**Ifeoma:** For a doubly charged oxygen vacancy hopping 0.3 nm in hafnia, we model the barrier as a cosine of height $E_b$. The field $F$ enters its shape only through $F/E_b$. So panel (c) must show that doubling $E_b$ doubles the field you can apply for the same loss of speed-up, relative to a rigid landscape.

**Tomasz:** I think it shows less protection than that. Doubling the barrier buys a factor of $\sqrt2$ in field.

**Ifeoma:** But the shape is identical at equal $F/E_b$.

**Tomasz:** Follow the height 0.8 across panel (c), and note where the blue curve crosses it, then the green.

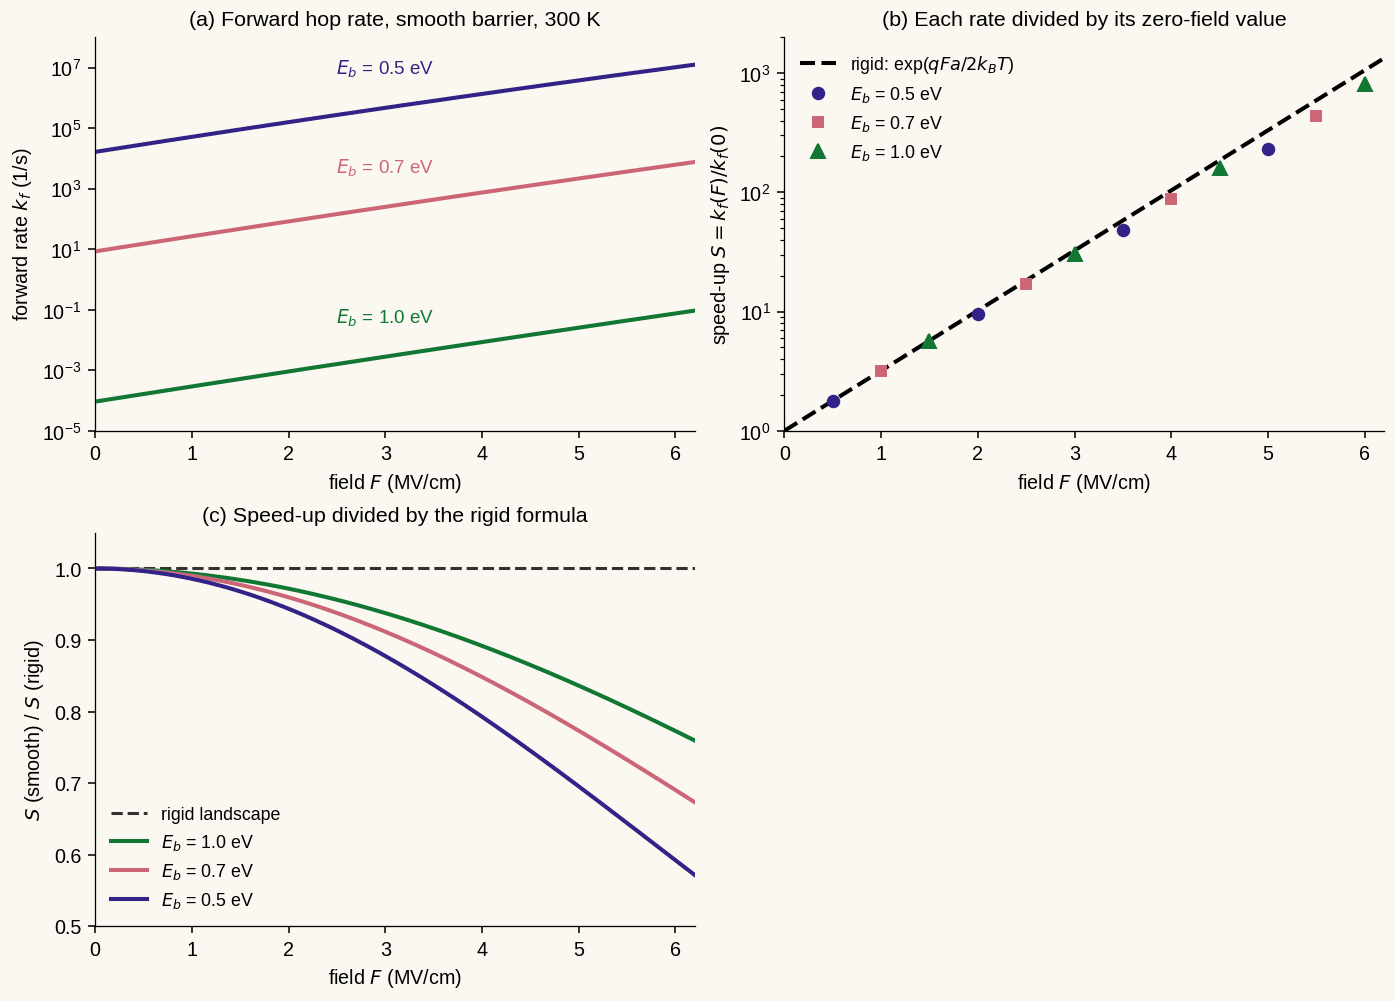

**Ifeoma:** Twice the blue field would be off the axis. Green crosses well before the end.

**Tomasz:** Divide your two readings.

**Ifeoma:** About 1.4. So the loss follows $F^2/E_b$. Where does my argument fail?

**Tomasz:** Equal shape fixes the barrier change as a fraction of $E_b$, but the rate responds to the change in units of $k_BT$. Tilting moves the minimum and the top towards each other by a distance proportional to $F/E_b$. Multiply by the force, and the energy forfeited goes as $F^2/E_b$. For small tilt,

$$\frac{S_{\rm smooth}}{S_{\rm rigid}}\approx\exp\!\left[-\frac{(qFa)^2}{2\pi^2E_b\,k_BT}\right],$$

where $S$ is the forward rate divided by its zero-field value, $q$ the charge and $a$ the hop length. The attempt frequency also falls, but by less than 2% here.

**Ifeoma:** Then salmon should cross 0.8 at $\sqrt{0.7/0.5}\approx1.18$ times the blue field. It does, as closely as I can read it.

**Tomasz:** Now a case that isn't drawn. Keep $E_b=0.5$ eV, but heat the vacancy from 300 K to 600 K, and compare with the rigid formula at 600 K. Where does the new curve run?

**Ifeoma:** Only the product $E_bT$ matters, and it has doubled. I don't need to draw anything: it runs almost on top of the green one.